# Ultrasonic attenuation in a superconductor and the anisotropic gap

The attenuation of low-frequency longitudinal sound in a BCS superconductor, divided by its normal-state value, is

$$\frac{\alpha_s}{\alpha_n}=2f(\Delta)=\frac{2}{e^{\Delta(T)/k_BT}+1}.$$

The derivation below obtains this ratio for a clean crystal and shows which part of the Fermi surface supplies the gap $\Delta$. Attenuation along two axes then gives two gap values.

## Premises and conventions

Energies $\xi$ are measured from the Fermi level, $f(E)=1/(e^{E/k_BT}+1)$, and a prime marks the state $\mathbf k'=\mathbf k+\mathbf q$, where $\mathbf q$ is the sound wavevector.

1. The superconductor is described by BCS theory with a real gap $\Delta>0$ and $E=\sqrt{\xi^2+\Delta^2}$. Both $\xi$ and $\Delta$ are even in $\mathbf k$.
2. The Fermi surface is a sphere with speed $v$. With $\mu$ the cosine of the angle between velocity and $\mathbf q$, $\xi'=\xi+\hbar vq\mu$. The gap is taken equal at $\mathbf k$ and $\mathbf k'$.
3. The mean free path $\ell$ satisfies $q\ell\gg1$, so wavevector is conserved.
4. The frequency satisfies $\hbar\omega\ll\Delta$ and $\hbar\omega\ll k_BT$, and the sound is slow: $s=\omega/(vq)\ll1$.
5. The screened coupling $M$ of sound to electrons is independent of spin, is the same for $\mathbf k\to\mathbf k'$ and $-\mathbf k'\to-\mathbf k$, and is the same in both electronic states of the metal. So are the sound speed and mass density.

The normal-state value $\alpha_n$ refers to the same crystal with $\Delta=0$.

## Step 1: the coherence factor

The part of the perturbation that absorbs a phonon is

$$H'=A\,e^{-i\omega t}\sum_{\mathbf k\sigma}M\,c^\dagger_{\mathbf k'\sigma}c_{\mathbf k\sigma}.$$

The quasiparticle operators $\gamma_0,\gamma_1$ are defined by

$$c_{\mathbf k\uparrow}=u\gamma_0+v_{\mathbf k}\gamma_1^\dagger,\qquad c_{-\mathbf k\downarrow}=-v_{\mathbf k}\gamma_0^\dagger+u\gamma_1,$$

$$u^2=\tfrac12\left(1+\frac{\xi}{E}\right),\quad v_{\mathbf k}^2=\tfrac12\left(1-\frac{\xi}{E}\right),\quad uv_{\mathbf k}=\frac{\Delta}{2E}.$$

By premise 5, two terms of $H'$ share the same $M$ and connect the same quasiparticle states, so their amplitudes add before squaring:

$$c^\dagger_{\mathbf k'\uparrow}c_{\mathbf k\uparrow}+c^\dagger_{-\mathbf k\downarrow}c_{-\mathbf k'\downarrow}
=(uu'-v_{\mathbf k}v_{\mathbf k'})(\gamma_0'^\dagger\gamma_0+\gamma_1^\dagger\gamma_1')+(u'v_{\mathbf k}+uv_{\mathbf k'})(\gamma_0'^\dagger\gamma_1^\dagger+\gamma_1'\gamma_0).$$

The last bracket creates or destroys two quasiparticles. Creating them costs at least $2\Delta>\hbar\omega$, and destroying them while absorbing a phonon cannot conserve energy. The scattering terms remain, with the case I coherence factor

$$C=(uu'-v_{\mathbf k}v_{\mathbf k'})^2=\tfrac12\left(1+\frac{\xi\xi'-\Delta^2}{EE'}\right).$$

## Step 2: the net absorption rate

Absorption has the occupation weight $f(E)[1-f(E')]$, and the reverse emission has $f(E')[1-f(E)]$. Their difference is $f(E)-f(E')$. Fermi's golden rule, with a factor 2 for the two quasiparticle species, gives

$$W_s=\frac{4\pi}{\hbar}|A|^2\sum_{\mathbf k}|M|^2C\,[f(E)-f(E')]\,\delta(E'-E-\hbar\omega).$$

The absorbed power is $\hbar\omega W_s$. The incident energy flux is the same in both states by premise 5, so $\alpha_s/\alpha_n=W_s/W_n$.

Let $\varphi$ be the azimuth around $\mathbf q$. The sum over $\mathbf k$ is proportional to $\int d\xi\int d\varphi\int d\mu$, and at fixed $\xi$ premise 2 gives $d\mu=d\xi'/(\hbar vq)$. For each $\varphi$ the rate is therefore proportional to

$$J_s=\int d\xi\int d\xi'\;C\,[f(E)-f(E')]\,\delta(E'-E-\hbar\omega),\qquad |\xi'-\xi|\le\hbar vq,$$

with $M$ and $\Delta$ evaluated at $\mu=0$, a choice that Step 3 justifies.

In the normal state the electron energies are $\xi,\xi'$ and $C$ is replaced by 1. Energy conservation sets $\xi'-\xi=\hbar\omega$, which lies in the allowed range because $s<1$. Hence

$$J_n=\int_{-\infty}^{\infty}[f(\xi)-f(\xi+\hbar\omega)]\,d\xi=\hbar\omega .$$

## Step 3: the cancellation

In the superconductor the delta function fixes $E'=E+\hbar\omega$. This has two solutions $\xi'$, one of each sign, each with the weight $|d\xi'/dE'|=E'/|\xi'|$. As $\omega\to0$ they behave differently.

- **Opposite sign,** $\xi'\to-\xi$: $C\to\tfrac12\left(1-\dfrac{\xi^2+\Delta^2}{E^2}\right)=0$.
- **Same sign,** $\xi'\to\xi$: $C\to\tfrac12\left(1+\dfrac{\xi^2-\Delta^2}{E^2}\right)=\dfrac{\xi^2}{E^2}$.

The limit may be taken under the integral over $\xi$. To see this, set $\cos2\theta=|\xi|/E$ and $\cos2\theta'=|\xi'|/E'$, with both angles between 0 and $\pi/4$. Since $E'>E$, $\theta'\le\theta$. The two factors are $C=\cos^2(\theta+\theta')$ for equal signs and $C=\sin^2(\theta-\theta')$ for opposite signs. Neither exceeds $\cos^22\theta'$, so $C\,E'/|\xi'|\le|\xi'|/E'\le1$. Because $f$ is convex at positive energy, $[f(E)-f(E')]/\hbar\omega\le-f'(E)$, which is integrable. Dominated convergence applies.

For the same-sign solution, $E'-E=\hbar\omega$ gives $\xi'-\xi\to\hbar\omega E/\xi$, or $\mu=sE/\xi$. The condition $|\mu|\le1$ requires $|\xi|/E\ge s$, equivalently $E\ge E_s=\Delta/\sqrt{1-s^2}$. With $d\xi=(E/|\xi|)\,dE$ and a factor 2 for the two signs of $\xi$,

$$\frac{J_s}{J_n}\to2\int_{E_s}^{\infty}
\underbrace{\frac{E}{|\xi|}\,\frac{E}{|\xi|}}_{\text{two densities of states}}\;
\underbrace{\frac{\xi^2}{E^2}}_{C}\left(-\frac{df}{dE}\right)dE=2f(E_s).$$

The coherence factor cancels the product of the two BCS densities of states, each in units of its normal value. For $s\to0$, $E_s\to\Delta$ and the ratio becomes $2f(\Delta)$. In the same limit $\mu\to0$ at every fixed $\xi\ne0$. The contributing electrons therefore lie on the belt of the Fermi surface where the velocity is perpendicular to $\mathbf q$, which justifies evaluating $M$ and $\Delta$ there.

Step 3 is illustrated by plotting the factors of the integrand against $E/\Delta$, for the same-sign solution in the limit $\omega\to0$. Towards the gap edge the product of the two densities of states rises steeply while the coherence factor falls by the same ratio, so that their product stays at 1 at every energy.

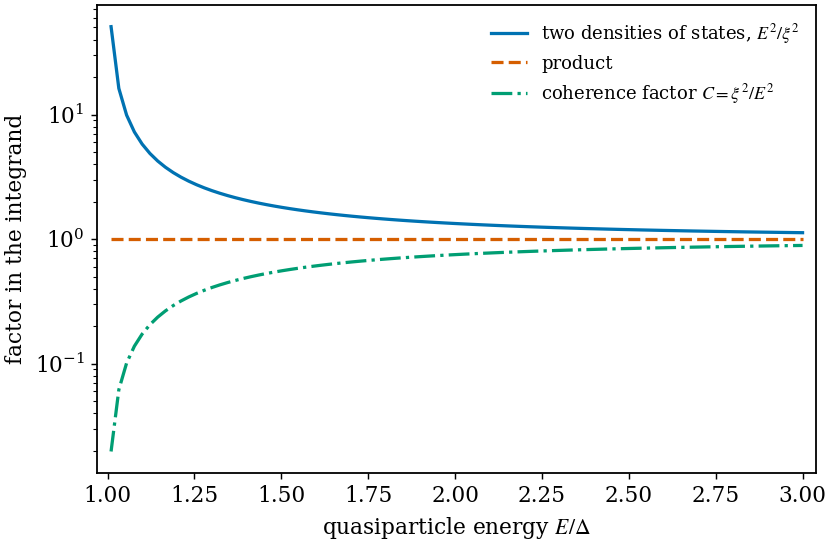

## Step 4: an anisotropic gap

Each point of the belt contributes to $\alpha_n$ in proportion to $|M(\varphi)|^2$. Hence

$$\frac{\alpha_s}{\alpha_n}=\frac{\int_0^{2\pi}|M(\varphi)|^2\,2f(\Delta(\varphi))\,d\varphi}{\int_0^{2\pi}|M(\varphi)|^2\,d\varphi}.$$

If the gap is constant on the belt, the ratio $r=\alpha_s/\alpha_n$ can be inverted:

$$\Delta=k_BT\,\ln\left(\frac2r-1\right).$$

## Step 5: the slope at the transition

Take the mean-field form $\Delta=B\,k_BT_c\sqrt{1-T/T_c}$ with $B>0$ just below $T_c$, and let $\omega\to0$ before $T\to T_c$, so that premise 4 holds. Expanding $2f(\Delta)=1-\Delta/(2k_BT)+\dots$ gives

$$r=1-\frac B2\sqrt{1-\frac T{T_c}}+\dots,\qquad
\frac{dr}{dT}\simeq\frac{B}{4T_c\sqrt{1-T/T_c}}\to+\infty .$$

On cooling through $T_c$, the attenuation leaves its normal value with infinite slope.

## Numerical illustration: two axes, two gaps

Consider a model single crystal of a superconductor with $T_c=$ 0.85 K and one symmetry axis $c$. Its gap is assumed to have the form

$$\Delta(\theta)=\Delta_e(1+a\cos^2\theta),$$

where $\theta$ is the angle from $c$, $\Delta_e$ is the equatorial gap, and $M$ is assumed constant around each belt. Made-up readings at 0.5 K and 50 MHz are $r_c=$ 0.14 for sound along $c$ and $r_a=$ 0.11 for sound perpendicular to $c$.

**Check of the premises.** Assume a sound speed of 4000 m/s for both directions, a Fermi speed of 1000 km/s and a mean free path of 1 mm. Then $\hbar\omega/k_BT=$ 0.00480, $s=$ 0.00400 and $q\ell=$ 78.5.

**Sound along $c$.** The belt is the equator, where the gap is constant:

$$\Delta_e=k_BT\ln\left(\frac{2}{r_c}-1\right).$$

This gives $\Delta_e=$ 111 µeV, or 1.52 $k_BT_c$.

**Sound perpendicular to $c$.** The belt is a great circle through both poles. With $\varphi$ measured from $c$, the reading obeys

$$r_a=\frac1\pi\int_0^\pi\frac{2\,d\varphi}{\exp\left[\Delta_e(1+a\cos^2\varphi)/k_BT\right]+1}.$$

For $a\ge0$ the right side decreases as $a$ grows, so there is one solution in that range: $a=$ 0.212. The polar gap is $\Delta_e(1+a)=$ 135 µeV.

Inserting $r_a$ into the constant-gap formula would give 123 µeV. This value lies between the equatorial and polar gaps because the second belt averages over both. In this model, the two readings at 0.5 K determine an equatorial gap of 111 µeV and a polar gap of 135 µeV.